# Improved energy-momentum tensor of the free Klein-Gordon field

**Lecturer.** The premises: $\phi$ is a real, smooth field in $n\ge 2$ spacetime dimensions, the metric is $g^{\mu\nu}=\mathrm{diag}(+,-,\dots,-)$, $\Box=\partial_\mu\partial^\mu$, and $\hbar=c=1$ until numbers enter. The Lagrangian and field equation are

$$\mathcal L=\tfrac12\,\partial_\alpha\phi\,\partial^\alpha\phi-\tfrac12 m^2\phi^2,\qquad (\Box+m^2)\phi=0. \tag{1}$$

"On shell" means that the field equation has been used. I write $(\partial\phi)^2$ for $\partial_\alpha\phi\,\partial^\alpha\phi$. The canonical tensor is

$$T^{\mu\nu}=\partial^\mu\phi\,\partial^\nu\phi-g^{\mu\nu}\mathcal L. \tag{2}$$

**Student.** It is already symmetric. Is it conserved too? If so, what is left to improve?

**Lecturer.** It is conserved. The product rule gives

$$\partial_\mu T^{\mu\nu}=\Box\phi\,\partial^\nu\phi+\partial^\mu\phi\,\partial_\mu\partial^\nu\phi-\left(\partial_\alpha\phi\,\partial^\nu\partial^\alpha\phi-m^2\phi\,\partial^\nu\phi\right)=(\Box\phi+m^2\phi)\,\partial^\nu\phi=0.$$

What is left is the trace. Since $g_{\mu\nu}g^{\mu\nu}=n$,

$$T^\mu{}_\mu=(\partial\phi)^2-n\mathcal L=\left(1-\tfrac n2\right)(\partial\phi)^2+\tfrac n2\,m^2\phi^2. \tag{3}$$

For $n>2$ the derivative term survives at $m=0$. We seek a tensor whose trace contains the mass term alone.

## Adding a term that is conserved identically

**Student.** You can't add whatever you like to an energy-momentum tensor. Conservation would break.

**Lecturer.** It survives for this addition, with a constant $\xi$ still to be found:

$$\Theta^{\mu\nu}=T^{\mu\nu}-\xi\left(\partial^\mu\partial^\nu-g^{\mu\nu}\Box\right)\phi^2. \tag{4}$$

Partial derivatives commute, so

$$\partial_\mu\left(\partial^\mu\partial^\nu-g^{\mu\nu}\Box\right)\phi^2=\Box\,\partial^\nu\phi^2-\partial^\nu\Box\phi^2=0.$$

This step does not use the field equation. Together with $\partial_\mu T^{\mu\nu}=0$ it gives $\partial_\mu\Theta^{\mu\nu}=0$ on shell for every $\xi$. The added term is also symmetric, so $\Theta^{\mu\nu}=\Theta^{\nu\mu}$.

**Student.** Then conservation can't tell you $\xi$.

**Lecturer.** The trace does. The trace of the operator in (4) is $\Box-n\Box=(1-n)\Box$, and on shell

$$\Box\phi^2=2(\partial\phi)^2+2\phi\,\Box\phi=2(\partial\phi)^2-2m^2\phi^2. \tag{5}$$

Insert (3) and (5) into the trace of (4):

$$\Theta^\mu{}_\mu=\left[1-\tfrac n2+2\xi(n-1)\right](\partial\phi)^2+\left[\tfrac n2-2\xi(n-1)\right]m^2\phi^2.$$

The first bracket vanishes if and only if

$$\xi=\frac{n-2}{4(n-1)}. \tag{6}$$

Then $2\xi(n-1)=\tfrac n2-1$, and the second bracket equals 1. Hence

$$\boxed{\;\Theta^\mu{}_\mu=m^2\phi^2\quad\text{on shell}\;} \tag{7}$$

For $n=4$ the coefficient is $\xi=\tfrac16$:

$$\Theta^{\mu\nu}=T^{\mu\nu}-\tfrac16\left(\partial^\mu\partial^\nu-g^{\mu\nu}\Box\right)\phi^2.$$

## The Poincaré charges

**Student.** But you have changed the energy density. Why should the total energy stay the same?

**Lecturer.** That takes a boundary condition. Let the field equation hold in all of space, and let the initial data vanish outside a bounded region. Propagation no faster than light then keeps $\phi$ zero outside some bounded region at each later time.

Set $f=\phi^2$ and define

$$X^{\lambda\mu\nu}=g^{\lambda\nu}\partial^\mu f-g^{\mu\nu}\partial^\lambda f=-X^{\mu\lambda\nu}. \tag{8}$$

Its divergence is the added structure:

$$\partial_\lambda X^{\lambda\mu\nu}=\partial^\mu\partial^\nu f-g^{\mu\nu}\Box f.$$

For $\mu=0$ the antisymmetry removes $\lambda=0$, which leaves a spatial divergence $\partial_iX^{i0\nu}$. Its integral over space is a surface integral at infinity, where $f$ and its derivatives vanish. Therefore

$$P^\nu=\int d^{n-1}x\;\Theta^{0\nu}=\int d^{n-1}x\;T^{0\nu}.$$

**Student.** That covers energy and momentum. Angular momentum and boosts carry a factor of $x$, and you can't pull that through a derivative for free.

**Lecturer.** The price is one extra term, and it is a divergence as well. The current built from $\Theta$ is $x^\alpha\Theta^{\mu\beta}-x^\beta\Theta^{\mu\alpha}$. Its divergence is $\Theta^{\alpha\beta}-\Theta^{\beta\alpha}=0$, and the same argument holds for $T$. The two currents differ by $-\xi$ times

$$x^\alpha\partial_\lambda X^{\lambda\mu\beta}-x^\beta\partial_\lambda X^{\lambda\mu\alpha}
=\partial_\lambda\left(x^\alpha X^{\lambda\mu\beta}-x^\beta X^{\lambda\mu\alpha}\right)-\left(X^{\alpha\mu\beta}-X^{\beta\mu\alpha}\right).$$

From (8), the terms with $g^{\alpha\beta}$ cancel in the last bracket:

$$X^{\alpha\mu\beta}-X^{\beta\mu\alpha}=g^{\mu\alpha}\partial^\beta f-g^{\mu\beta}\partial^\alpha f
=\partial_\lambda\left[\left(g^{\mu\alpha}g^{\lambda\beta}-g^{\mu\beta}g^{\lambda\alpha}\right)f\right].$$

The square bracket changes sign under $\lambda\leftrightarrow\mu$, as does $x^\alpha X^{\lambda\mu\beta}-x^\beta X^{\lambda\mu\alpha}$. So at $\mu=0$ the whole difference is again a spatial divergence and integrates to zero. All the Poincaré charges agree.

## The dilatation current

**Student.** Fine. What does the trace buy us?

**Lecturer.** Define $D^\mu=x_\nu\Theta^{\mu\nu}$. With $\partial_\mu x_\nu=g_{\mu\nu}$, conservation and (7),

$$\boxed{\;\partial_\mu D^\mu=g_{\mu\nu}\Theta^{\mu\nu}+x_\nu\,\partial_\mu\Theta^{\mu\nu}=m^2\phi^2\;} \tag{9}$$

At $m=0$ this current is conserved.

**Student.** You called it a dilatation current by decree. Where is the rescaling?

**Lecturer.** Take the infinitesimal rescaling $\delta\phi=x^\nu\partial_\nu\phi+d\,\phi$ with $d=(n-2)/2$. Since $\partial_\alpha\delta\phi=x^\nu\partial_\nu\partial_\alpha\phi+(d+1)\partial_\alpha\phi$ and $2(d+1)=n$, the kinetic term changes by

$$\delta\left[\tfrac12(\partial\phi)^2\right]=x^\nu\partial_\nu\left[\tfrac12(\partial\phi)^2\right]+\tfrac n2(\partial\phi)^2=\partial_\nu\left[x^\nu\,\tfrac12(\partial\phi)^2\right].$$

The mass term changes by

$$\delta\left[-\tfrac12m^2\phi^2\right]=\partial_\nu\left[-x^\nu\,\tfrac12m^2\phi^2\right]+\left(\tfrac n2-d\right)m^2\phi^2,\qquad \tfrac n2-d=1.$$

Thus $\delta\mathcal L=\partial_\mu(x^\mu\mathcal L)+m^2\phi^2$. On shell, $\delta\mathcal L=\partial_\mu(\partial^\mu\phi\,\delta\phi)$ as well. Subtracting the two expressions gives the Noether current and its divergence:

$$j^\mu=\partial^\mu\phi\,\delta\phi-x^\mu\mathcal L=x_\nu T^{\mu\nu}+d\,\phi\,\partial^\mu\phi,\qquad \partial_\mu j^\mu=m^2\phi^2.$$

**Student.** That has an extra piece $d\,\phi\,\partial^\mu\phi$. Your $D^\mu$ doesn't.

**Lecturer.** The improvement term supplies it. From (8), $g_{\lambda\nu}X^{\lambda\mu\nu}=(n-1)\partial^\mu f$, so

$$-\xi\,x_\nu\partial_\lambda X^{\lambda\mu\nu}=-\xi\,\partial_\lambda\left(x_\nu X^{\lambda\mu\nu}\right)+\xi(n-1)\,\partial^\mu\phi^2.$$

With (6), the last term is $\tfrac{n-2}{4}\cdot2\phi\,\partial^\mu\phi=d\,\phi\,\partial^\mu\phi$. Hence

$$D^\mu=j^\mu-\xi\,\partial_\lambda\left(x_\nu X^{\lambda\mu\nu}\right).$$

The two currents differ by the divergence of an antisymmetric quantity. Under the boundary condition above, they have the same charge.

## A static Yukawa field outside its source

**Student.** Let me try to break it. Put a static, spherical source inside $r<R$ in four dimensions. Outside, the field equation is $\nabla^2\phi=m^2\phi$.

**Lecturer.** With $u=r\phi$ it reads $u''=m^2u$. The solution that decays at infinity is

$$\phi(r)=\frac{q\,e^{-mr}}{4\pi r},\qquad \phi'=-\left(m+\frac1r\right)\phi, \tag{10}$$

where the constant $q$ fixes the strength.

**Student.** Now the energy densities. For a static field $T^{00}=\tfrac12(\phi'^2+m^2\phi^2)$. The operator $\partial^0\partial^0-g^{00}\Box$ reduces to $\nabla^2$, and $\nabla^2\phi^2=2\phi'^2+2m^2\phi^2=4T^{00}$. So

$$\Theta^{00}=T^{00}-\tfrac16\nabla^2\phi^2=\tfrac13T^{00}.$$

A third of the energy density, everywhere outside! So much for equal charges.

**Lecturer.** The density is right; the conclusion doesn't follow. Equality of the charges was derived for all of space, and your region has an inner boundary. The difference of the exterior energies is a surface term at $R$, where the normal pointing out of the region is $-\hat r$:

$$-\tfrac16\int_{r>R}\nabla^2\phi^2\,d^3x=\tfrac16\,4\pi R^2\,(\phi^2)'(R)=-\tfrac{4\pi}{3}R^2\left(m+\tfrac1R\right)\phi(R)^2.$$

If $\phi$ continues smoothly through the source, the integral of $-\tfrac16\nabla^2\phi^2$ over the ball $r<R$ is the same surface term with the opposite sign. The two cancel in the sum over all space.

**Student.** Then does the dilatation identity (9) survive in the exterior region?

**Lecturer.** It is local and the field equation holds there, so yes, provided the boundary flux is kept. For a static field $\Theta^{0i}=0$. That gives $D^0=t\,\Theta^{00}$ and $D^i=-x^j\Theta^{ij}$. Integrate (9) over $r>R$; the flux at infinity vanishes exponentially, and

$$\int_{r>R}\Theta^{00}\,d^3x+4\pi R^3\,\Theta^{rr}(R)=\int_{r>R}m^2\phi^2\,d^3x. \tag{11}$$

**Student.** Then I need $\Theta^{rr}$.

**Lecturer.** From (2), $T^{rr}=\tfrac12\phi'^2-\tfrac12m^2\phi^2$. The radial component of $\partial^i\partial^j-g^{ij}\Box$ acting on $\phi^2$ is $(\phi^2)''-\nabla^2\phi^2=-\tfrac2r(\phi^2)'$. With (10),

$$\Theta^{rr}=\tfrac12\phi'^2-\tfrac12m^2\phi^2+\frac{2\phi\phi'}{3r}=\left(\frac{m}{3r}-\frac1{6r^2}\right)\phi^2.$$

For the energy, $\phi'^2+m^2\phi^2=\nabla\cdot(\phi\nabla\phi)$ turns the canonical integral into a surface term. Define $x=mR$ and $W=q^2e^{-2x}/(8\pi R)$. Then

$$\int_{r>R}T^{00}\,d^3x=-2\pi R^2\phi(R)\phi'(R)=W(1+x),\qquad \int_{r>R}\Theta^{00}\,d^3x=\tfrac13W(1+x),$$

$$4\pi R^3\Theta^{rr}(R)=\tfrac13W(2x-1),\qquad \int_{r>R}m^2\phi^2\,d^3x=\frac{q^2m^2}{4\pi}\int_R^\infty e^{-2mr}\,dr=Wx.$$

The left side of (11) is $\tfrac13W(1+x+2x-1)=Wx$, which is the right side.

**Student.** Numbers, please.

**Lecturer.** Take a model scalar field with an assumed rest energy of 100 eV and an assumed dimensionless strength $q=$ 1, outside a source of radius $R=$ 2 nm. Restoring units replaces $m$ by $mc/\hbar$ and multiplies each energy by $\hbar c$:

$$x=\frac{mcR}{\hbar},\qquad W=\frac{q^2\hbar c}{8\pi R}\,e^{-2x}.$$

Here $x=$ 1.01 and $W=$ 0.517 eV. The terms for the region $r>R$ are:

| Quantity | Formula | Value (eV) |
|---|---|---|
| Canonical energy | $W(1+x)$ | 1.04 |
| Improved energy | $W(1+x)/3$ | 0.347 |
| Boundary term | $W(2x-1)/3$ | 0.177 |
| Integrated trace $m^2\phi^2$ | $Wx$ | 0.524 |

The improved energy and the boundary term add up to the integrated trace of 0.524 eV, as (11) requires.

The boundary term changes sign at a rest energy of 49.3 eV, where $x=\tfrac12$ and the improved energy alone equals the integrated trace; towards zero mass it cancels the improved energy, and the trace vanishes. The curves show the three terms of (11) against the rest energy $mc^2$, with $R=$ 2 nm and $q=$ 1 held fixed.

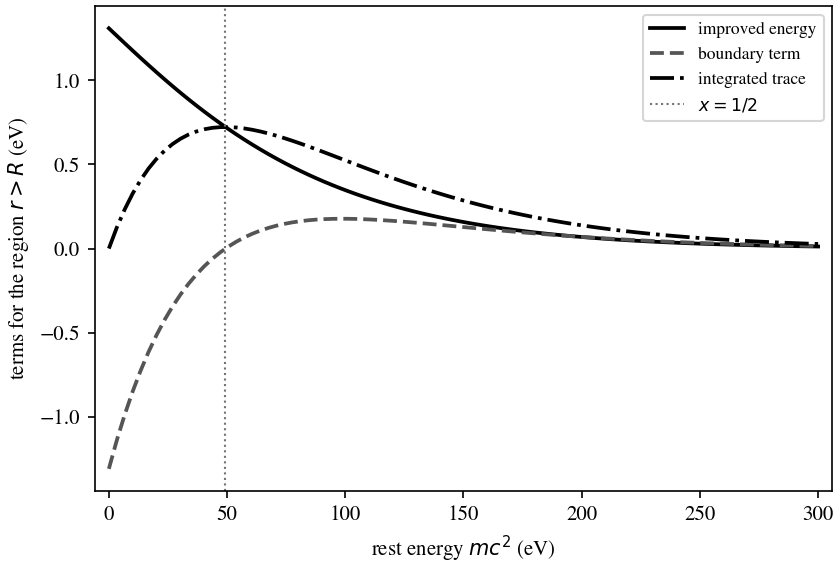

